# Wilson–Frenkel growth law and its linear limit

## 1. Conventions and premises

A one-component crystal meets its melt at a planar interface of area $A$, at constant pressure. The $z$ axis points from the crystal into the melt. The velocity $V$ is the rate of advance of the mean interface position in the frame of the crystal: $V>0$ is growth, $V<0$ is melting.

- $T$ is the temperature at the interface, $T_m$ the equilibrium melting temperature, and $\Delta T=T_m-T$ the undercooling. Superheating means $\Delta T<0$.
- Energies, entropies and heat capacities are per atom, and $k$ is Boltzmann's constant.
- Differences between the phases are liquid minus solid, as in $\Delta\mu=\mu_l-\mu_s$. The latent heat is $L=\Delta h(T_m)>0$.
- $\Omega$ is the volume per atom of the crystal and $a$ the spacing of atomic layers parallel to the interface. Both are taken as constant. One layer holds $a/\Omega$ sites per unit area.

**P1. Local equilibrium.** Both phases have the same temperature $T$ at the interface. Each has a chemical potential at that temperature, also where it is metastable.

**P2. Equal heat capacities.** The difference $\Delta c$ of the isobaric heat capacities is zero between $T$ and $T_m$.

**P3. Rough interface.** A fraction $f$ of the sites of a layer is active, and $f$ does not depend on $T$ or $V$. An active site is a kink: it can take up or give up one atom, and either event leaves the interfacial free energy and the number of active sites unchanged. Growth therefore needs no nucleation of new layers.

**P4. Independent events with detailed balance.** Atoms attach and detach singly and without memory, at rates $r_+$ and $r_-$ per active site. At each $T$ the rates obey detailed balance with respect to the Gibbs energy, whether or not the interface is at rest.

**P5. Activated attachment.** An atom of the liquid reaches a crystal site across a Gibbs energy barrier $Q-TS_a$, measured from the liquid state, with attempt frequency $\nu$. The activation enthalpy $Q>0$, the activation entropy $S_a$ and $\nu$ are constants.

## 2. Driving force

At $T_m$ the phases coexist, so $\Delta\mu=\Delta h-T_m\Delta s=0$. The entropy of fusion is therefore $\Delta s(T_m)=L/T_m$.

Keep a constant $\Delta c$ for the moment, to see where P2 enters. At constant pressure $d\Delta s/dT=\Delta c/T$, which integrates to

$$\Delta s(T)=\frac{L}{T_m}+\Delta c\,\ln\frac{T}{T_m}.$$

Each phase has $d\mu/dT=-s$, hence $d\Delta\mu/dT=-\Delta s$. Integrate from $T$ to $T_m$, where $\Delta\mu$ vanishes:

$$\Delta\mu(T)=\int_T^{T_m}\Delta s(T')\,dT'=\frac{L\,\Delta T}{T_m}-\Delta c\left[\Delta T-T\ln\frac{T_m}{T}\right].\tag{1}$$

The bracket expands as $\Delta T^2/(2T_m)+O(\Delta T^3)$, so $\Delta c$ first enters at second order. Under P2 the term is absent, $\Delta h=L$ at each temperature, and

$$\Delta\mu=\frac{L\,\Delta T}{T_m}.\tag{2}$$

Below $T_m$, $\Delta\mu>0$: moving an atom from liquid to crystal lowers the Gibbs energy.

## 3. Attachment and detachment rates

Let $n$ of the $N$ atoms belong to the crystal. By P3 the interfacial contribution $G_{\rm int}$ does not depend on $n$, so

$$G_n=n\mu_s+(N-n)\mu_l+G_{\rm int},\qquad G_{n+1}-G_n=-\Delta\mu .$$

The number of active sites is

$$M=\frac{fAa}{\Omega}.$$

The transition $n\to n+1$ has total rate $Mr_+$, and the reverse transition has total rate $Mr_-$. Detailed balance (P4) equates the two rates after each is multiplied by the Boltzmann weight of its initial state:

$$Mr_+\,e^{-G_n/kT}=Mr_-\,e^{-G_{n+1}/kT}.$$

Divide by $Mr_+e^{-G_{n+1}/kT}$:

$$\frac{r_-}{r_+}=e^{(G_{n+1}-G_n)/kT}=e^{-\Delta\mu/kT}.\tag{3}$$

Thermodynamics thus fixes the ratio of the rates. Their scale comes from P5:

$$r_+=\nu\,e^{-(Q-TS_a)/kT}=\nu\,e^{S_a/k}\,e^{-Q/kT}.\tag{4}$$

Equation (2) gives $\Delta\mu/kT=L/kT-L/kT_m$. With (3) and (4),

$$r_-=\nu\,e^{S_a/k}\,e^{L/kT_m}\,e^{-(Q+L)/kT}.\tag{5}$$

Detachment is also an Arrhenius process. Its activation enthalpy is $Q+L$, because the atom starts lower in enthalpy by $L$. Its prefactor is larger by $e^{L/kT_m}$, because the atom starts lower in entropy by $L/T_m$. The two rates cross at $T_m$.

## 4. From rates to velocity

Let $P_n(t)$ be the probability that the crystal holds $n$ atoms. Take both phases thick enough that the limits on $n$ are not reached. By P4,

$$\frac{dP_n}{dt}=Mr_+\,(P_{n-1}-P_n)+Mr_-\,(P_{n+1}-P_n).\tag{6}$$

Multiply by $n$ and sum. A shift of the summation index gives $\sum_n nP_{n\mp1}=\langle n\rangle\pm1$, so

$$\frac{d\langle n\rangle}{dt}=M\,(r_+-r_-).\tag{7}$$

Each added atom increases the crystal volume by $\Omega$ and moves the area-averaged interface position $z$ by $\Omega/A$. Therefore

$$V=\frac{\Omega}{A}\,M\,(r_+-r_-)=fa\,(r_+-r_-).\tag{8}$$

The area has cancelled. Factor out $r_+$ and use (3) and (4):

$$V=V_0\,e^{-Q/kT}\left[1-e^{-\Delta\mu/kT}\right],\qquad V_0=fa\nu\,e^{S_a/k}.\tag{9}$$

Equation (9) does not use P2. Inserting (2) gives the **Wilson–Frenkel law**

$$\boxed{\,V=V_0\exp\left(-\frac{Q}{kT}\right)\left[1-\exp\left(-\frac{L\,\Delta T}{kT\,T_m}\right)\right]}\tag{10}$$

The factor before the bracket is $far_+$, the speed the interface would have without detachment. For growth, the bracket is the fraction of attachments not cancelled by detachments.

The bracket in (9) has the sign of $\Delta\mu$. The crystal therefore grows below $T_m$, melts above $T_m$ and is at rest at $T_m$. The entropy production per unit area, $V\Delta\mu/(\Omega T)$, is non-negative in each case.

The form of the law depends on the state from which the barrier is measured. Factoring $r_-$ out of (8) gives the same velocity as

$$V=V_0\,e^{L/kT_m}\,e^{-(Q+L)/kT}\left[e^{\Delta\mu/kT}-1\right].$$

In what follows, $Q$ is measured from the liquid, as in (10).

## 5. Linear limit

### Reduced variables

Define

$$q=\frac{Q}{kT_m},\qquad \ell=\frac{L}{kT_m},\qquad u=\frac{\Delta T}{T_m},\qquad w=\frac{\Delta T}{T}=\frac{u}{1-u}.$$

Since $T_m/T=1+w$, the exponents in (10) are $Q/kT=q(1+w)$ and $\Delta\mu/kT=\ell w$. Thus

$$V=V_m\,e^{-qw}\left(1-e^{-\ell w}\right),\qquad V_m=V_0\,e^{-q}.\tag{11}$$

Here $V_m$ is the common value of $far_+$ and $far_-$ at the melting point.

### Expansion about the melting point

Expand the two factors:

$$e^{-qw}=1-qw+O(w^2),\qquad 1-e^{-\ell w}=\ell w\left[1-\tfrac12\ell w+O(w^2)\right].$$

Their product is $\ell w\,[1-(q+\ell/2)w+O(w^2)]$. Substitute $w=u+u^2+O(u^3)$:

$$V=V_m\,\ell\,u\left[1-bu+O(u^2)\right],\qquad b=q+\frac{\ell}{2}-1.\tag{12}$$

The leading term is the **linear law**

$$\boxed{\,V=m\,\Delta T,\qquad m=V_0\exp\left(-\frac{Q}{kT_m}\right)\frac{L}{kT_m^2}\,}\tag{13}$$

The kinetic coefficient $m=V_m\ell/T_m$ is a velocity per kelvin, and $1/m$ is the undercooling needed per unit velocity. The temperature dependence of the Arrhenius factor does not contribute to $m$, because it multiplies a bracket that vanishes at $T_m$.

The three terms of $b$ have separate origins. The term $q$ is the slowing of attachment on cooling, $\ell/2$ is the saturation of the bracket, and $-1$ comes from the $1/T$ in $\Delta\mu/kT$.

Growth and melting share the slope $m$ at $T_m$. They differ at second order:

$$V(\Delta T)+V(-\Delta T)=-\frac{2mb\,\Delta T^2}{T_m}+O(\Delta T^4).$$

For $b>0$ and small $|\Delta T|$, melting at a given superheating is faster than growth at the same undercooling.

If P2 is dropped, use (1) in (9). Then

$$\frac{\Delta\mu}{kT}=\ell u+\left(\ell-\frac{\Delta c}{2k}\right)u^2+O(u^3).$$

The first-order term is unchanged, so (13) holds for any constant $\Delta c$. The coefficient $b$ becomes $b+\Delta c\,T_m/(2L)$.

### Error of the linear law

Return to P2 and define $\rho=V/(m\Delta T)$. Use $m\Delta T=V_m\ell w/(1+w)$ and $1-e^{-2y}=2e^{-y}\sinh y$, with $y=\ell w/2$:

$$\rho=(1+w)\,e^{-(b+1)w}\,\frac{\sinh y}{y}.\tag{14}$$

Two inequalities bound this for growth, $w>0$.

- Integrating $1-w\le 1/(1+w)\le1$ from zero gives $w-w^2/2\le\ln(1+w)\le w$.
- The series $\sinh y/y=\sum_j y^{2j}/(2j+1)!$ has non-negative terms, and $(2j+1)!\ge6^j\,j!$ by induction. Hence $1\le\sinh y/y\le e^{y^2/6}$.

Take the logarithm of (14) and apply both:

$$-bw-\frac{w^2}{2}\;\le\;\ln\rho\;\le\;-bw+\frac{\ell^2w^2}{24}.\tag{15}$$

The linear law is therefore accurate when $w$, $\ell w$ and $|b|w$ are all small compared with 1. The condition $\Delta\mu\ll kT$, which is $\ell w\ll1$, does not suffice when $q\gg\ell$. To leading order, and for $b\ne0$, the relative deviation $|1-\rho|$ reaches a small tolerance $\varepsilon$ at

$$|\Delta T|\simeq\frac{\varepsilon\,T_m}{|b|}.\tag{16}$$

### Relation to equilibrium fluctuations

Multiply (6) by $n^2$ and sum. With $\sum_n n^2P_{n\mp1}=\langle n^2\rangle\pm2\langle n\rangle+1$,

$$\frac{d\langle n^2\rangle}{dt}=2\langle n\rangle M(r_+-r_-)+M(r_++r_-).$$

Subtract $d\langle n\rangle^2/dt$, found from (7). The variance of $n$ then grows at the rate $M(r_++r_-)$. At $T_m$ the drift vanishes and $r_\pm=V_m/(fa)$, so the variance of $z$ grows as $2Dt$, with

$$D=\left(\frac{\Omega}{A}\right)^2\frac{MV_m}{fa}=\frac{\Omega V_m}{A},\qquad m=\frac{AD}{\Omega}\,\frac{L}{kT_m^2}.$$

The random walk of an interface held at $T_m$ thus determines its response to a small undercooling.

## 6. Maximum velocity

Write (11) as $V=V_m\,[e^{-qw}-e^{-(q+\ell)w}]$. Differentiate, using $dw/d\Delta T=(1+w)^2/T_m$:

$$V'\equiv\frac{dV}{d\Delta T}=\frac{V_m}{T_m}(1+w)^2e^{-qw}\left[(q+\ell)\,e^{-\ell w}-q\right].\tag{17}$$

At $w=0$ this returns $m$. The bracket falls monotonically from $\ell$ at $w=0$ towards $-q$ as $w\to\infty$, so it changes sign once. The velocity has a single maximum, at

$$w^*=\frac1\ell\ln\left(1+\frac{\ell}{q}\right),\qquad \Delta T^*=\frac{T_m\,w^*}{1+w^*}.\tag{18}$$

There $e^{-\ell w^*}=q/(q+\ell)$. Substitution in (11) gives

$$V_{\max}=V_m\,\frac{\ell}{q+\ell}\left(\frac{q}{q+\ell}\right)^{q/\ell}.\tag{19}$$

Beyond $\Delta T^*$ the loss of attachment rate outweighs the gain in driving force, and $V\to0$ as $T\to0$. Each velocity between zero and $V_{\max}$ therefore corresponds to two undercoolings.

## 7. Interface temperature after a laser pulse

Equation (10) is one relation between $V$ and $T$. The energy balance supplies a second.

**P6. Heat flow.** After the pulse a molten film lies on the crystal. The film has the uniform temperature $T$ and loses no heat through its free surface. Heat is conducted into the crystal, of conductivity $\kappa$, where the gradient at the interface is $\Gamma=\partial T/\partial z>0$. This gradient is held fixed over the interval considered.

Let the film contain $d/\Omega$ atoms per unit area, so that it yields a crystal layer of thickness $d$. With heat capacity $c_l$ per atom, its heat capacity per unit area is $c_ld/\Omega$. Solidification releases the heat $LV/\Omega$ per unit area and time, and by Fourier's law conduction removes $\kappa\Gamma$:

$$\frac{c_l\,d}{\Omega}\,\frac{dT}{dt}=\frac{L}{\Omega}\,V(T)-\kappa\Gamma.\tag{20}$$

The temperature is stationary when $V$ equals

$$V_h=\frac{\kappa\Gamma\Omega}{L}.\tag{21}$$

In this state heat flow sets the velocity, and (10) sets the undercooling that sustains it. In the linear limit,

$$\Delta T_{\rm lin}=\frac{V_h}{m}=\frac{\kappa\Gamma\Omega}{mL}.\tag{22}$$

Inverting (12) to the next order gives

$$\Delta T\simeq\Delta T_{\rm lin}\left(1+\frac{b\,\Delta T_{\rm lin}}{T_m}\right).\tag{23}$$

A stationary state requires $V_h\le V_{\max}$, that is, $\Gamma\le\Gamma_{\max}=LV_{\max}/(\kappa\Omega)$. For a steeper gradient the right side of (20) is negative at each temperature, and the film keeps cooling.

To choose between the two roots of $V=V_h$, displace $T$ by a small $\delta T$. Since $dV/dT=-V'$, linearising (20) gives

$$\frac{d\,\delta T}{dt}=-\frac{\delta T}{\tau},\qquad \tau=\frac{c_l\,d}{L\,V'}.\tag{24}$$

The displacement shrinks where $V'>0$ and grows where $V'<0$. The stable root is the one with $\Delta T<\Delta T^*$.

**Range of validity.** Equation (10) rests on P1–P5. Equation (13) is its limit as $\Delta T\to0$ and does not need P2; under P2 its error for growth is bounded by (15). Equations (20)–(24) need P6 in addition.

## 8. Illustration: a model of Ge (100) after pulsed laser melting

### Inputs

Take a (100) interface of a diamond-structure crystal that represents germanium, and assume that P1–P6 hold for it. Two compiled values for Ge are used: the Debye temperature $\theta_D$ = 373 K (Råsander 2015) and the thermal conductivity $\kappa$ = 58 W/(m K) (Ioffe Institute). Neither is listed with a temperature. The model assumes that both apply at the interface and that $\nu=k\theta_D/h$, with $h$ Planck's constant.

The remaining parameters are assumed round values, so the results below belong to the model.

| Assumed parameter | Value |
|---|---|
| Melting temperature $T_m$ | 1200 K |
| Latent heat per atom $L$ | 0.4 eV |
| Activation enthalpy $Q$ | 0.3 eV |
| Activation entropy $S_a/k$ | 0 |
| Active fraction $f$ | 0.5 |
| Cubic cell edge $a_c$ | 0.56 nm |
| Heat capacity per atom $c_l/k$ | 3 |

The given conditions are a film with $d$ = 200 nm and a gradient $\Gamma$ = 1.0 × 10⁸ K/m.

### Kinetic coefficient

The cubic cell of the diamond structure holds 8 atoms in 4 equally spaced (100) layers. Hence $a=a_c/4$ = 0.140 nm and $\Omega=a_c^3/8$ = 0.0220 nm³.

The attempt frequency is $\nu$ = 7.77 × 10¹² s⁻¹, and (9) gives $V_0$ = 544 m/s. The reduced parameters are $q$ = 2.90, $\ell$ = 3.87 and $b$ = 3.84. Then $V_m$ = 29.9 m/s, and (13) gives

$m$ = 0.0964 m/(s K), or $1/m$ = 10.4 K per m/s.

### Full law against linear law

| $\Delta T$ (K) | $V$ from (10) (m/s) | $m\Delta T$ (m/s) | $\rho$ |
|---|---|---|---|
| −20 | −2.05 | −1.93 | 1.065 |
| 5 | 0.474 | 0.482 | 0.984 |
| 20 | 1.81 | 1.93 | 0.937 |
| 100 | 6.81 | 9.64 | 0.707 |
| 200 | 9.02 | 19.3 | 0.468 |
| 400 | 6.00 | 38.6 | 0.156 |

The first and third rows show melting faster than growth at equal $|\Delta T|$, as expected for $b>0$. The velocity falls 5 % below the linear law at $\Delta T$ = 15.8 K; the estimate (16) gives 15.6 K.

By (18) and (19), the maximum is $V_{\max}$ = 9.05 m/s at $\Delta T^*$ = 216 K. The last row lies beyond it, on the falling branch. The limiting gradient is $\Gamma_{\max}$ = 4.56 × 10⁸ K/m, which exceeds the given $\Gamma$, so a stationary state exists.

The full law (10) and the linear law (13) are compared for growth on logarithmic axes, with $T_m$ = 1200 K, $Q$ = 0.3 eV and $L$ = 0.4 eV held fixed. They agree to within 5 % up to $\Delta T$ = 15.8 K, beyond which the full law falls increasingly below the straight line, peaks at $\Delta T^*$ and then decreases. The horizontal line, the velocity $V_h$ that (21) sets for the given gradient, cuts the full curve twice, and only the crossing at $\Delta T<\Delta T^*$ is stable.

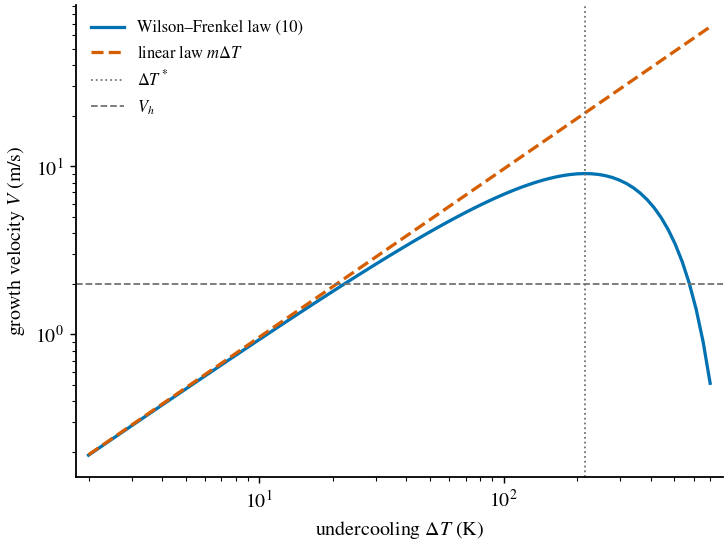

### Regrowth

The latent heat per volume is $L/\Omega$ = 2.92 × 10⁹ J/m³. Equation (21) gives the regrowth velocity $V_h$ = 1.99 m/s.

The linear law (22) gives an undercooling of 20.6 K, and the correction (23) raises it to 22.0 K. Solving (10) numerically on the stable branch gives $\Delta T$ = 22.2 K.

At this root $\rho$ = 0.9305, between the bounds 0.9302 and 0.9306 from (15). By (11), $\rho$ is the product of the Arrhenius factor $e^{-qw}$ = 0.947 and the driving-force factor $(1-e^{-\ell w})/(\ell u)$ = 0.983. The slowing of attachment causes the larger part of the departure from linearity.

The rates per active site are $r_+$ = 4.04 × 10¹¹ s⁻¹ and $r_-$ = 3.76 × 10¹¹ s⁻¹. The net growth amounts to 7.02 % of the attachments.

Equation (24) gives a relaxation time $\tau$ = 1.56 ns at the initial film thickness. This is less than a tenth of the regrowth time $d/V_h$ = 101 ns, so a small temperature disturbance decays well before the film is consumed. The model interface advances at 1.99 m/s while lying 22.2 K below $T_m$, and the linear law underestimates this undercooling by 7.0 %.